**Question: What photocurrent density can a 200 nm silicon collector carry before space charge pulls its field too low?**

I have a p-doped Ge absorber that injects electrons into an undoped, fully depleted Si collector of thickness d = 200 nm. The reverse bias is 4 V, and I assume a built-in voltage of 0.6 V.

For the electrons in the collector I assume a low-field mobility μ = 1000 cm²/(V s) and a saturated velocity v_s = 10⁷ cm/s, reached at every field of at least E_min = 3 × 10⁴ V/cm (also assumed). I want the field to stay at or above E_min throughout the collector. Does μ or v_s set the largest current density, and how much does the choice matter?

**Answer**

v_s sets it. The limit is

J_max = 2εv_s(V/d − E_min)/d,

where V is the reverse bias plus the built-in voltage. With your parameters this model gives 2.07 × 10⁵ A/cm². Using μ instead gives a limit 14.6 times as large.

**Premises and signs**

The problem is one-dimensional and in steady state. Electrons enter at x = 0, the absorber side, and leave at x = d, the n contact. They are the only charge in the collector, they move by drift alone, and there is no recombination or impact ionisation. All of V = 4.60 V drops across the collector.

The electric field points from the n contact towards the absorber. F(x) is its magnitude, n the electron density, q the elementary charge, and J = qnv the magnitude of the current density. Gauss's law then reads

dF/dx = qn/ε = J/(εv).

F therefore rises towards the n contact, and its minimum is at x = 0. For silicon ε = 11.7 ε₀ (compiled value, Ioffe Institute).

**Wrong attempt: do not use this result**

(1) Set v = μF.

(2) Gauss's law becomes F dF/dx = J/(εμ). With F(0) = E_min,

F² = E_min² + 2Jx/(εμ).

(3) Call the field at the n contact F_d. Then

J = (εμ/2)(F_d² − E_min²)/d.

(4) Since dx = εμF dF/J, the voltage is

V = ∫F dx = (εμ/3)(F_d³ − E_min³)/J = (2/3)d(F_d² + F_d E_min + E_min²)/(F_d + E_min).

(5) Write a = V/d for the mean field. Step (4) is a quadratic in F_d, and for E_min < a it has one positive root:

F_d = [3a − 2E_min + √(3(3a − 2E_min)(a + 2E_min))]/4.

With your numbers F_d = 3.43 × 10⁵ V/cm, and step (3) gives the wrong limit J_wrong = 3.02 × 10⁶ A/cm².

**The symptom**

Look at the speeds this solution implies. At the entrance, where the field is lowest, μE_min = 3.00 × 10⁷ cm/s. At the n contact, μF_d = 3.43 × 10⁸ cm/s. Both exceed v_s = 10⁷ cm/s. Because F never drops below E_min, the electrons are too fast everywhere in the collector.

**The faulty line**

It is line (1). The mobility μ describes the low-field part of the velocity curve, but the requirement F ≥ E_min puts the whole collector in the saturated part. There v = v_s, whatever the local field. Lines (2) to (5) follow correctly from the wrong velocity. Electrons that are too fast need a smaller density n to carry a given J, so the attempt underestimates the space charge.

**Mended derivation**

Replace line (1) by v = v_s. The right-hand side of Gauss's law is now constant, so

F(x) = F(0) + Jx/(εv_s).

Integrate across the collector:

V = F(0)d + Jd²/(2εv_s).

Solve for the field at the entrance:

F(0) = V/d − Jd/(2εv_s).

This is the minimum field, so F(0) ≥ E_min requires

J ≤ 2εv_s(V/d − E_min)/d.

Conversely, if J satisfies this bound, the linear field is at least E_min everywhere, which justifies the use of v_s.

With V/d = 2.30 × 10⁵ V/cm, the bound is J_max = 2.07 × 10⁵ A/cm². At that current the field climbs from E_min at the entrance to 2(V/d) − E_min = 4.30 × 10⁵ V/cm at the n contact.

Setting E_min = 0 gives a second threshold, J₀ = 2εv_sV/d² = 2.38 × 10⁵ A/cm². It needs the further assumption that v = v_s holds at every nonzero field. At J₀ the field vanishes at the entrance only; at the n contact it is twice V/d.

All three field profiles cross in the middle of the collector, where F = V/d whatever the current. They are drawn for J = 0, J_max and J₀, with V = 4.60 V and d = 200 nm held fixed and v = v_s throughout. The J_max line starts exactly at E_min, while the J₀ line starts at zero and stays below E_min close to the entrance.

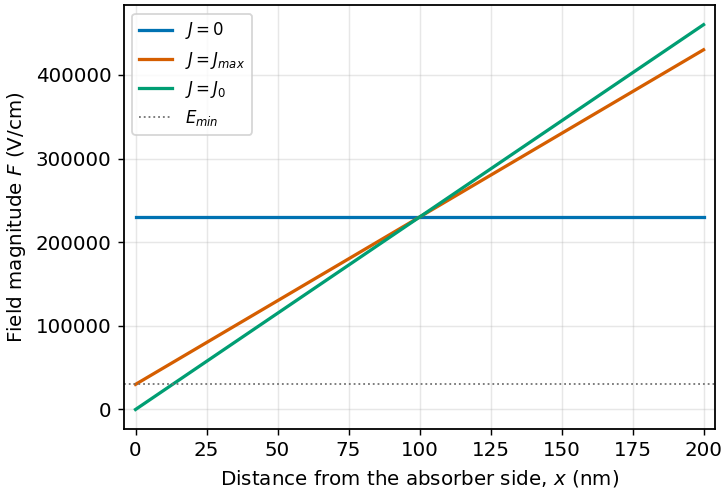

**Size of the error**

J_wrong/J_max = 14.6.

A voltage check shows what that means. At speed v_s, the space charge of a current J_wrong would need

J_wrong d²/(2εv_s) = 58.2 V

across the collector, even with zero field at the entrance. You have 4.60 V. These figures belong to the model with your assumed μ, v_s, E_min and built-in voltage.